# Moshinsky atom: Kohn–Sham frequency and correlation energy

## Statement

Two spin-1/2 fermions move in a $d$-dimensional isotropic harmonic trap and attract each other through a spring of constant $K>0$. In units in which $\hbar$, the particle mass and the trap frequency equal 1, the Hamiltonian is

$$
\hat H=\sum_{i=1}^{2}\left(-\tfrac12\nabla_i^2+\tfrac12 r_i^2\right)+\tfrac12K\,|\mathbf r_1-\mathbf r_2|^2 .
$$

Let $\Psi$ be the ground state and $E$ its energy. The Kohn–Sham determinant $\Phi$ is the ground state of two noninteracting particles in a local potential $v_s$, chosen so that $\Phi$ has the density of $\Psi$. The kinetic and interaction energies are $T$ and $W$ in $\Psi$, and $T_s$ and $E_{Hx}$ (Hartree plus exchange) in $\Phi$. Equal densities give equal trap energies, so the correlation energy is

$$
E_c=E-\langle\Phi|\hat H|\Phi\rangle=T_c+U_c,\qquad T_c=T-T_s,\qquad U_c=W-E_{Hx}.
$$

The restricted Hartree–Fock energy $E_{\rm HF}$ is the minimum of $\langle\hat H\rangle$ over determinants with one doubly occupied orbital.

With $w>0$ defined by $K=(w^2-1)/2$, the results are

$$
E=\frac d2(1+w),\qquad E_{\rm HF}=d\sqrt{1+K}, \tag{1}
$$

$$
v_s(\mathbf r)=\tfrac12w_s^2r^2+\text{const},\qquad w_s=\frac{2w}{1+w}, \tag{2}
$$

$$
T_c=\frac{d\,(w-1)^2}{4(1+w)},\qquad E_c=-\frac{d\,(w-1)^2(1+w^2)}{8w(1+w)}. \tag{3}
$$

At small $K$ the leading term of $E_c$ is $-dK^2/8$. The proof solves the smallest case, $d=1$ with two normal modes, and then extends it to any $d$.

## Proof for two modes on a line

### Ground state

For $d=1$ the potential energy is $\tfrac12\sum_{ij}A_{ij}x_ix_j$, with

$$
A=\begin{pmatrix}1+K&-K\\-K&1+K\end{pmatrix}.
$$

The eigenvalues of $A$ are $1$ and $w^2$. They belong to the centre-of-mass mode $X=(x_1+x_2)/\sqrt2$ and the relative mode $u=(x_1-x_2)/\sqrt2$. The Hamiltonian is therefore a sum of two oscillators with frequencies $1$ and $w$.

An oscillator of frequency $a$ has the ground state

$$
g_a(x)=(a/\pi)^{1/4}e^{-ax^2/2},
$$

with energy $a/2$, kinetic energy $a/4$ and $\langle x^2\rangle=1/(2a)$. The lowest spatial state of the pair is thus

$$
\Psi=g_1(X)\,g_w(u),\qquad E=\frac{1+w}{2}.
$$

It is symmetric under exchange of the particles and combines with the spin singlet. The interaction equals $Ku^2$, so

$$
T=\frac{1+w}{4},\qquad W=\frac{K}{2w}. \tag{4}
$$

### Density and Kohn–Sham potential

Completing the square in $x_2$ gives

$$
\Psi^2=\frac{\sqrt w}{\pi}\exp\left[-w_sx_1^2-\frac{1+w}{2}(x_2-\rho x_1)^2\right],\qquad \rho=\frac{w-1}{w+1},
$$

with $w_s$ as in (2). Here $\rho=\langle x_1x_2\rangle/\langle x_1^2\rangle$ is the correlation coefficient of the two positions. Integration over $x_2$ yields the density

$$
n(x)=2\int\Psi(x,x_2)^2\,dx_2=2\sqrt{w_s/\pi}\;e^{-w_sx^2}.
$$

The doubly occupied Kohn–Sham orbital is $\varphi=\sqrt{n/2}=g_{w_s}$. Solving its Schrödinger equation, with eigenvalue $\varepsilon$, for the potential gives

$$
v_s(x)=\varepsilon+\frac{\varphi''}{2\varphi}=\tfrac12w_s^2x^2+\varepsilon-\tfrac12w_s .
$$

The orbital has no node and is the ground state of this potential, which proves (2) for $d=1$.

### Correlation energy

In $\Phi$ the two positions are independent and have zero mean, so $\langle(x_1-x_2)^2\rangle=1/w_s$ and

$$
T_s=\frac{w_s}{2}=\frac{w}{1+w},\qquad E_{Hx}=\frac{K}{2w_s}=\frac{K(1+w)}{4w}.
$$

Subtracting these from (4) and using $K=(w^2-1)/2$ gives

$$
T_c=\frac{(w-1)^2}{4(1+w)},\qquad U_c=-\frac{K(w-1)}{4w}=-\frac{(w-1)^2(1+w)}{8w}.
$$

Their sum is

$$
E_c=\frac{(w-1)^2\left[2w-(1+w)^2\right]}{8w(1+w)}=-\frac{(w-1)^2(1+w^2)}{8w(1+w)},
$$

which is (3) for $d=1$.

For a doubly occupied orbital, exchange cancels half of the Hartree potential, leaving

$$
v_{Hx}(x)=\frac12\int n(x')\,\frac K2(x-x')^2\,dx'=\tfrac12Kx^2+\frac{K}{4w_s}.
$$

The correlation potential $v_c=v_s-\tfrac12x^2-v_{Hx}$ is then harmonic as well:

$$
v_c(x)=\tfrac12\left(w_s^2-1-K\right)x^2+\text{const}. \tag{5}
$$

### Hartree–Fock energy

Take any normalised orbital with mean position $\bar x$, position variance $\sigma^2$ and mean squared momentum $\langle p^2\rangle$. Doubly occupied, it has the energy

$$
\langle\hat H\rangle=\langle p^2\rangle+(1+K)\sigma^2+\bar x^2 . \tag{6}
$$

The uncertainty relation $\langle p^2\rangle\sigma^2\ge1/4$ and the inequality of arithmetic and geometric means bound this from below by $w_{\rm HF}=\sqrt{1+K}$. The orbital $g_a$ with $a=w_{\rm HF}$ attains the bound, which completes (1) for $d=1$.

## Extension to any dimension

In $d$ dimensions $\hat H$ is a sum of $d$ copies of the two-mode Hamiltonian, one for each Cartesian direction. The state $\Psi$, the normalised density $n/2$ and the Kohn–Sham orbital are products of the one-dimensional factors. Hence $w_s$ is independent of $d$, and $E$, $T$, $W$, $T_s$ and $E_{Hx}$ are each multiplied by $d$.

For an arbitrary doubly occupied orbital, whether a product or not, the energy is a sum of $d$ terms of the form (6). Each is at least $w_{\rm HF}$, and the isotropic Gaussian attains all the bounds together. This proves (1)–(3).

## Comparison with the variational inequalities

Since $\Phi$ is the noninteracting ground state in $v_s$, it minimises the kinetic energy at its density, so $T_c\ge0$. The variational principle also gives $E\le E_{\rm HF}\le\langle\Phi|\hat H|\Phi\rangle$, that is,

$$
E_c\le E-E_{\rm HF}\le0 .
$$

In the model these statements follow from three means of the mode frequencies $1$ and $w$. The harmonic mean is $w_s$, the arithmetic mean is $\bar w=(1+w)/2$, and the root mean square is $w_{\rm HF}$. For $K>0$ they are ordered as $w_s<\bar w<w_{\rm HF}$, so

$$
T_c=\frac d2(\bar w-w_s)>0,\qquad E-E_{\rm HF}=d\,(\bar w-w_{\rm HF})<0 .
$$

By (6), a Gaussian orbital of frequency $a$ has the pair energy $d\,(a^2+w_{\rm HF}^2)/(2a)$. Setting $a=w_s$ gives the gap between the two definitions of the correlation energy:

$$
\Delta=(E-E_{\rm HF})-E_c=\frac{d\,(w_{\rm HF}-w_s)^2}{2w_s}>0 . \tag{7}
$$

## Weak and strong coupling

For small $K$, the expansion $w=1+K-K^2/2+\dots$ turns (3) into

$$
E_c=-\frac{dK^2}{8}\left[1-\tfrac32K+O(K^2)\right].
$$

Since $w_{\rm HF}-w_s=\tfrac38K^2+O(K^3)$, the gap (7) is of order $K^4$. Thus $E_c$ and $E-E_{\rm HF}$ agree through third order.

For $K\to\infty$,

$$
w_s\to2,\qquad \frac{E_c}{K}\to-\frac d4,\qquad \frac{E-E_{\rm HF}}{\sqrt K}\to-d\left(1-\frac1{\sqrt2}\right).
$$

The centre-of-mass mode does not feel the spring and keeps the density at a finite width. The independent particles of $\Phi$ therefore remain a finite distance apart, and $E_{Hx}$ grows as $dK/4$. Because $E$ grows as $\sqrt K$, the correlation energy cancels this linear term.

The magnitude of the correlation energy in its two definitions, $-E_c$ and $E_{\rm HF}-E$, is plotted against $K$ for $d=1$ on logarithmic axes. Both follow $K^2/8$ at weak coupling and begin to separate when $K$ is of order 1. At strong coupling $-E_c$ approaches $K/4$, whereas $E_{\rm HF}-E$ grows only as $\sqrt K$.

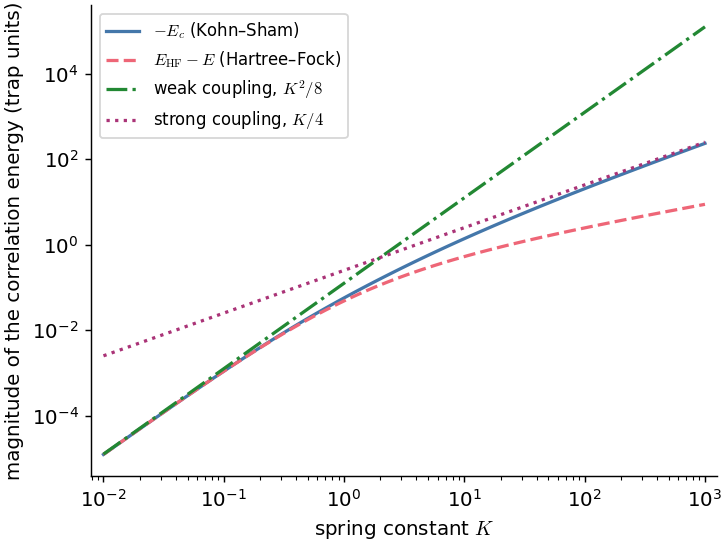

## Numbers for strong attraction

At $K$ = 100 the relative mode has the frequency $w$ = 14.18. The Kohn–Sham frequency is $w_s$ = 1.868, the Hartree–Fock frequency is $w_{\rm HF}$ = 10.05, and the correlation coefficient is $\rho$ = 0.868. The three states of the two-mode model compare as follows.

| Quantity, $d=1$ | Ground state | Kohn–Sham determinant | Hartree–Fock determinant |
|---|---|---|---|
| Root-mean-square position | 0.517 | 0.517 | 0.223 |
| Root-mean-square separation | 0.266 | 0.732 | 0.315 |
| Kinetic energy | 3.794 | 0.934 | 5.025 |
| Trap energy | 0.268 | 0.268 | 0.050 |
| Interaction energy | 3.527 | 26.763 | 4.975 |
| $\langle\hat H\rangle$ | 7.589 | 27.965 | 10.050 |

Differences between these columns give the correlation energies for $d=1$. The general formulas (1), (3) and (7) give three times those values for $d=3$.

| Quantity | Two modes, $d=1$ | General formulas, $d=3$ |
|---|---|---|
| $T_c$ | 2.860 | 8.581 |
| $U_c$ | -23.237 | -69.710 |
| $E_c$ | -20.376 | -61.129 |
| $E-E_{\rm HF}$ | -2.461 | -7.383 |
| $\Delta$ | 17.915 | 53.746 |

The Hartree–Fock determinant lowers its interaction energy by contracting to 0.431 times the width of the ground-state density. The Kohn–Sham determinant keeps that width and has 7.59 times the ground-state interaction energy. In any dimension, $E_c$ is 8.28 times $E-E_{\rm HF}$ at this coupling.

By (5), the correlation potential has the curvature −97.51. It cancels all but 2.49 of the Hartree–exchange curvature $K$, and adding the trap's curvature of 1 leaves $w_s^2$ = 3.49.